# Hot-cathode gauge: sensitivity, X-ray limit and modulation

A hot-cathode gauge turns gas density into an ion current. Its collector current at pressure $p$ is

$$I_c=S_gI_ep+I_r,\qquad S_g=\frac{\sigma L}{kT},\qquad I_r=I_x+I_d .$$

Here $I_e$ is the emission current, $\sigma$ the ionisation cross-section, $L$ the mean electron path in the collecting volume and $T$ the gas temperature there. The residual $I_r$ has an X-ray part $I_x$ and a part $I_d$ from ions that electrons release from the grid. The X-ray part sets the floor

$$p_x=\frac{I_x}{S_gI_e},$$

which is proportional to the solid angle $\Omega$ of the collector seen from the grid. If a modulator lowers the collection of gas ions by a fraction $m$ and that of grid ions by a fraction $m_d$, the two collector currents $I_1$ and $I_2$ give

$$\frac{I_1-I_2}{m}=I_++\frac{m_d}{m}I_d,\qquad I_+=S_gI_ep .$$

The left side is therefore the gas-ion current when $m_dI_d=0$. If the grid releases ions after an O₂ exposure and $m_d>0$, the left side exceeds the gas-ion current by $m_dI_d/m$.

## Model and conventions

The model gauge has a molybdenum grid in the form of a long cylinder of radius $R$. A thin collector of radius $r$ lies on its axis, and the cathode stands outside the grid. End effects are left out of the model.

- Current is positive when positive charge passes from the vacuum into the collector. An arriving ion and a departing photoelectron both count as $+e$.
- An electron meeting the grid passes through with probability $\tau<1$ and otherwise lands on it. Electrons that pass outward are turned back to the grid by the potential outside. All emitted electrons finally land on the grid.
- One crossing of the grid interior has mean length $\ell$. Gas collisions leave these paths unchanged.
- The gas is ideal, has uniform density $n=p/(kT)$, and is at rest compared with the electrons. Each ionising collision makes one singly charged ion, which reaches the collector when the modulator is off.
- Each emitted electron yields on average $Y_x$ X-ray photons, emitted isotropically from the grid. Each photon that hits the collector releases on average $Y_p$ electrons, which all escape.
- The oxygen-exposed grid releases positive ions under electron impact. The number collected per emitted electron, with the modulator off, is $Y_d$, so $I_d=Y_dI_e$.
- The modulator leaves $I_x$, $I_e$ and the electron paths unchanged.

If the electron energy varies along the path, $\sigma$ is the path-weighted mean, defined by $\sigma L=\langle\int\sigma\,d\lambda\rangle$, with $d\lambda$ an element of path inside the grid and the average taken over emitted electrons.

## Derivation 1: follow the particles from their source

**Electron path.** An emitted electron first meets the grid from outside. It makes a first inner crossing with probability $\tau$. For a second one it must also pass outward and then inward again, which multiplies the probability by $\tau^2$. The mean number of inner crossings is the sum of these probabilities:

$$\tau+\tau^3+\tau^5+\dots=\frac{\tau}{1-\tau^2},\qquad L=\frac{\ell\,\tau}{1-\tau^2}.$$

**Ion current.** Along $d\lambda$ the electron sweeps a volume $\sigma\,d\lambda$, which contains $n\sigma\,d\lambda$ molecules on average. Means add, so one electron makes $n\sigma L$ ions on average. The cathode emits $I_e/e$ electrons per unit time and each ion delivers $e$. Hence

$$I_+=e\,\frac{I_e}{e}\,n\sigma L=I_e\,n\sigma L=I_e\,\frac{\sigma L}{kT}\,p .$$

This gives $S_g=\sigma L/(kT)$. The middle form contains $n$ but no temperature: at fixed $\sigma L$ the gauge measures density, and $T$ enters when density is converted to pressure.

**X-ray current.** Take a point on the grid. Project a photon's direction onto the plane perpendicular to the axis, and let $\alpha$ be its angle to the line from the point to the axis. The photon hits the long collector when $|\alpha|<a$, where $\sin a=r/R$. With $\vartheta$ the angle between the direction and the cylinder axis, the solid angle is

$$\Omega=\int_{-a}^{a}d\alpha\int_0^{\pi}\sin\vartheta\,d\vartheta=4a=4\arcsin\frac rR .$$

A fraction $\Omega/(4\pi)$ of the photons hits the collector, so

$$I_x=I_eY_xY_p\frac{\Omega}{4\pi},\qquad
p_x=\frac{I_x}{S_gI_e}=\frac{kT}{\sigma L}\,Y_xY_p\frac{\Omega}{4\pi}.$$

The emission current cancels from the floor. At fixed $T$, $\sigma L$, $Y_x$ and $Y_p$, the floor is proportional to $\Omega$.

**Modulation.** With the modulator off and on, the settled currents are

$$I_1=I_++I_d+I_x,$$
$$I_2=(1-m)I_++(1-m_d)I_d+I_x .$$

Subtraction removes $I_x$ and leaves $I_1-I_2=mI_++m_dI_d$. Division by $m$ gives the stated result.

## Derivation 2: balance the rates at the receiver

This route starts from steady rates at the grid, at the gas molecules and on the collector surface. It uses neither the series of crossings nor the solid angle seen from a source.

**Balance at the grid.** Let $A_o$ and $A_i$ be the rates at which electrons arrive at the grid from outside and from inside. Arrivals from outside are fresh electrons plus those that passed outward and were turned back. Arrivals from inside are those that passed inward. In a steady state,

$$A_o=\frac{I_e}{e}+\tau A_i,\qquad A_i=\tau A_o .$$

Substitution gives

$$A_o=\frac{I_e/e}{1-\tau^2},\qquad A_i=\frac{I_e}{e}\,\frac{\tau}{1-\tau^2}.$$

$A_i$ is also the rate of inner crossings.

**Ionisation seen by the molecules.** Split the electron flow into narrow tubes. A tube with electron rate $w$ and cross-sectional area $s$ has flux $w/s$. Each molecule in it is ionised at the frequency $\sigma w/s$. A slice of length $d\lambda$ holds $ns\,d\lambda$ molecules and therefore makes

$$ns\,d\lambda\;\frac{\sigma w}{s}=n\sigma w\,d\lambda$$

ions per unit time. The area cancels, so the result holds for tubes that narrow or widen. Where tubes overlap, their ionisation rates add. Summed over all tubes, the ion rate is $n\sigma A_i\ell$, with $\sigma$ the path-weighted mean. Thus

$$I_+=e\,n\sigma A_i\ell=I_e\,n\sigma\,\frac{\ell\tau}{1-\tau^2}=\frac{\sigma L}{kT}I_ep .$$

A concrete flow shows the same path count. Let straight chords perpendicular to the axis pass it at distance $b$, at a total rate $N$ spread evenly over azimuth and over a length $H$. Each chord crosses the cylinder of radius $\rho>b$ twice, at an angle to the normal whose cosine is $\sqrt{1-b^2/\rho^2}$. The flux is $2N/(2\pi\rho H\sqrt{1-b^2/\rho^2})$, and its volume integral is

$$2N\int_b^R\frac{\rho\,d\rho}{\sqrt{\rho^2-b^2}}=N\cdot2\sqrt{R^2-b^2},$$

which is the crossing rate times the chord length.

**Photons arriving at the collector.** Let the grid emit $q_x$ photons per unit area and time, evenly over its surface. Consider a collector element at azimuth zero and height zero, and a grid element at azimuth $\varphi$ and height $z$. With

$$\rho_\varphi^2=R^2+r^2-2Rr\cos\varphi,$$

their squared distance is $\rho_\varphi^2+z^2$. The cosine of the incidence angle is $(R\cos\varphi-r)/\sqrt{\rho_\varphi^2+z^2}$. The grid element is visible when this is positive, that is for $|\varphi|<\varphi_0=\arccos(r/R)$. The photon arrival rate per collector area is

$$E=\frac{q_xR}{4\pi}\int_{-\varphi_0}^{\varphi_0}d\varphi\,(R\cos\varphi-r)\int_{-\infty}^{\infty}\frac{dz}{(\rho_\varphi^2+z^2)^{3/2}} .$$

The inner integral is $2/\rho_\varphi^2$. Over a length $H$, the collector receives $2\pi rHE$ photons per unit time and the grid emits $2\pi RHq_x$. The fraction received is

$$f=\frac{rE}{Rq_x}=\frac{r}{2\pi}\int_{-\varphi_0}^{\varphi_0}\frac{R\cos\varphi-r}{\rho_\varphi^2}\,d\varphi .$$

From the definition of $\rho_\varphi$, $R\cos\varphi-r=(R^2-r^2-\rho_\varphi^2)/(2r)$. Therefore

$$f=\frac1{4\pi}\left[(R^2-r^2)\int_{-\varphi_0}^{\varphi_0}\frac{d\varphi}{\rho_\varphi^2}-2\varphi_0\right].$$

The remaining integral is

$$\int_{-\varphi_0}^{\varphi_0}\frac{d\varphi}{\rho_\varphi^2}=\frac{4}{R^2-r^2}\arctan\left(\frac{R+r}{R-r}\tan\frac{\varphi_0}{2}\right).$$

Since $\cos\varphi_0=r/R$, we have $\tan^2(\varphi_0/2)=(R-r)/(R+r)$. The argument of the arctangent is then $1/\tan(\varphi_0/2)$, and the arctangent equals $\pi/2-\varphi_0/2$. So

$$f=\frac{2\pi-4\varphi_0}{4\pi}=\frac12-\frac{\varphi_0}{\pi}=\frac1\pi\arcsin\frac rR=\frac{\Omega}{4\pi}.$$

The photon rate from the grid is $Y_xI_e/e$. Multiplying it by $f$, $Y_p$ and $e$ gives $I_x=I_eY_xY_p\Omega/(4\pi)$. Division by $S_gI_e$ gives the floor $p_x$ found in the first derivation.

**Modulation as a correlation.** Let the modulator follow a periodic waveform $g(t)$ between 0 and 1, slow enough for the current to follow it:

$$I(t)=I_+[1-mg(t)]+I_d[1-m_dg(t)]+I_x .$$

With $\langle\cdot\rangle$ the mean over whole periods, define $V=\langle g^2\rangle-\langle g\rangle^2$ and $C=\langle Ig\rangle-\langle I\rangle\langle g\rangle$. Constant terms drop out of $C$, which leaves

$$C=-(mI_++m_dI_d)V,\qquad -\frac{C}{mV}=I_++\frac{m_d}{m}I_d .$$

For a square wave that spends a fraction $D$ of the period at $g=1$, $V=D(1-D)$ and

$$C=DI_2-D[DI_2+(1-D)I_1]=-D(1-D)(I_1-I_2).$$

Then $-C/(mV)=(I_1-I_2)/m$, as in the first derivation.

## What each route assumes

Both routes use the model premises listed above. They differ in these points:

| Step | Derivation 1 | Derivation 2 |
|---|---|---|
| Electron path | At each grid encounter, the passing probability is $\tau$ whatever the electron's history | Steady rates; a fraction $\tau$ of all arrivals from each side passes |
| Ionisation | Mean number of molecules swept by one electron | Ionisation frequency of molecules in a steady electron flux |
| X-rays | Isotropic emission at each grid point; the emission may vary over the grid | Isotropic emission, even over the grid |
| Modulation | Two settled levels at the same $p$, $I_e$ and residual | Collection linear in $g(t)$, the same waveform for both ion groups, and no drift correlated with $g$ |

The first X-ray argument permits uneven emission because each grid point sees the same $\Omega$. The second evaluates one collector element and lets it stand for all, which requires even emission.

## Model gauge after the O₂ exposure

Take $R$ = 10 mm, $r$ = 0.1 mm, $I_e$ = 0.004 A, $T$ = 300 K and a pressure of 2 × 10⁻⁸ Pa. The assumed path and gas parameters are $\ell$ = 15 mm, $\tau$ = 0.8 and $\sigma$ = 2 × 10⁻²⁰ m². The assumed yields are $Y_x$ = 10⁻⁴, $Y_p$ = 5 × 10⁻³ and $Y_d$ = 2 × 10⁻⁹. The assumed modulation fractions are $m$ = 0.4 and $m_d$ = 0.1. The results belong to this model gauge.

The mean path is $L$ = 33.3 mm and the sensitivity is $S_g$ = 0.161 Pa⁻¹. The collector solid angle is 0.0400 sr.

| Contribution | Current (A) | Equivalent pressure (Pa) |
|---|---|---|
| Gas ions, $I_+$ | 1.29 × 10⁻¹¹ | 2 × 10⁻⁸ |
| X-ray, $I_x$ | 6.37 × 10⁻¹² | 9.89 × 10⁻⁹ |
| Grid ions, $I_d$ | 8.00 × 10⁻¹² | 1.24 × 10⁻⁸ |
| Unmodulated total, $I_1$ | 2.72 × 10⁻¹¹ | 4.23 × 10⁻⁸ |
| Modulated result, $(I_1-I_2)/m$ | 1.49 × 10⁻¹¹ | 2.31 × 10⁻⁸ |

Modulation removes the X-ray part and reduces the grid-ion part by the factor $m_d/m$ = 0.250. The modulated result is closer to the gas-ion current than $I_1$ is. In general, for $I_x+I_d>0$, this requires

$$m_dI_d<m(I_x+I_d).$$

Halving the collector radius multiplies $p_x$ by 0.500 at fixed $\sigma L$. With $Y_d$ held fixed, it leaves the grid-ion part unchanged.

The density response can be read from the same formula. If the gas in the gauge is at 330 K instead of 300 K, with $p$ and $\sigma L$ unchanged, $I_+$ is multiplied by 0.909.

## Finding the modulation fraction and the remaining offset

Measure $I_1$ and $I_2$ at two pressures $p_a$ and $p_b$ with the same $I_e$, $T$, $\sigma L$, $m$, $m_d$ and residual currents. The residuals cancel from the differences between pressures:

$$m=1-\frac{I_{2b}-I_{2a}}{I_{1b}-I_{1a}} .$$

This step needs no pressure values. If a reference gauge supplies $p_a$ and $p_b$, form $y=(I_1-I_2)/m$ at each pressure. Since $y=S_gI_ep+(m_d/m)I_d$ is a straight line in $p$, its intercept is

$$y_0=\frac{p_by_a-p_ay_b}{p_b-p_a}=\frac{m_d}{m}I_d,$$

and the corrected gas-ion current at $p_a$ is $I_+=y_a-y_0$.

For the model gauge, take $p_a$ = 2 × 10⁻⁸ Pa and $p_b$ = 10⁻⁵ Pa. The four calculated currents return $m$ = 0.400 and $y_0$ = 2.00 × 10⁻¹² A. Subtraction gives $I_+$ = 1.29 × 10⁻¹¹ A, the gas-ion current in the table.

The plot below shows $I_1$, $(I_1-I_2)/m$ and $I_+$ against pressure for the model gauge, with $I_e$ = 0.004 A, $T$ = 300 K, $m$ = 0.4 and $m_d$ = 0.1 held fixed. Towards low pressure $I_1$ levels off at $I_x+I_d$ = 1.44 × 10⁻¹¹ A and the modulated result at the lower value $y_0$, while $I_+$ keeps falling in proportion to $p$. At the high-pressure end the three curves run together.

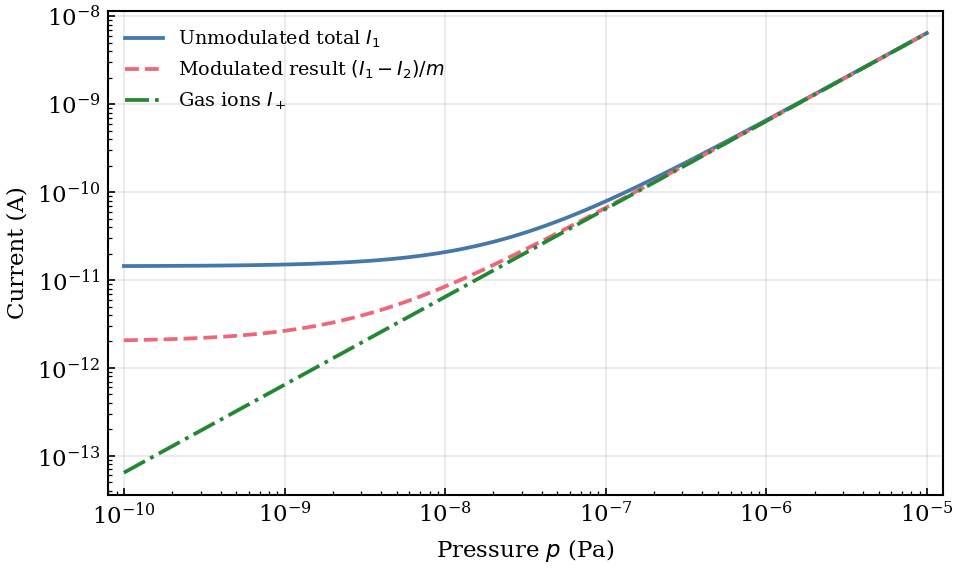

The intercept of $I_1$ gives $I_x+I_d$, while $y_0$ gives $m_dI_d/m$. These two values do not fix the three unknowns $I_x$, $I_d$ and $m_d$. An independent value of $m_d\ne0$ separates the X-ray current from the grid-ion current.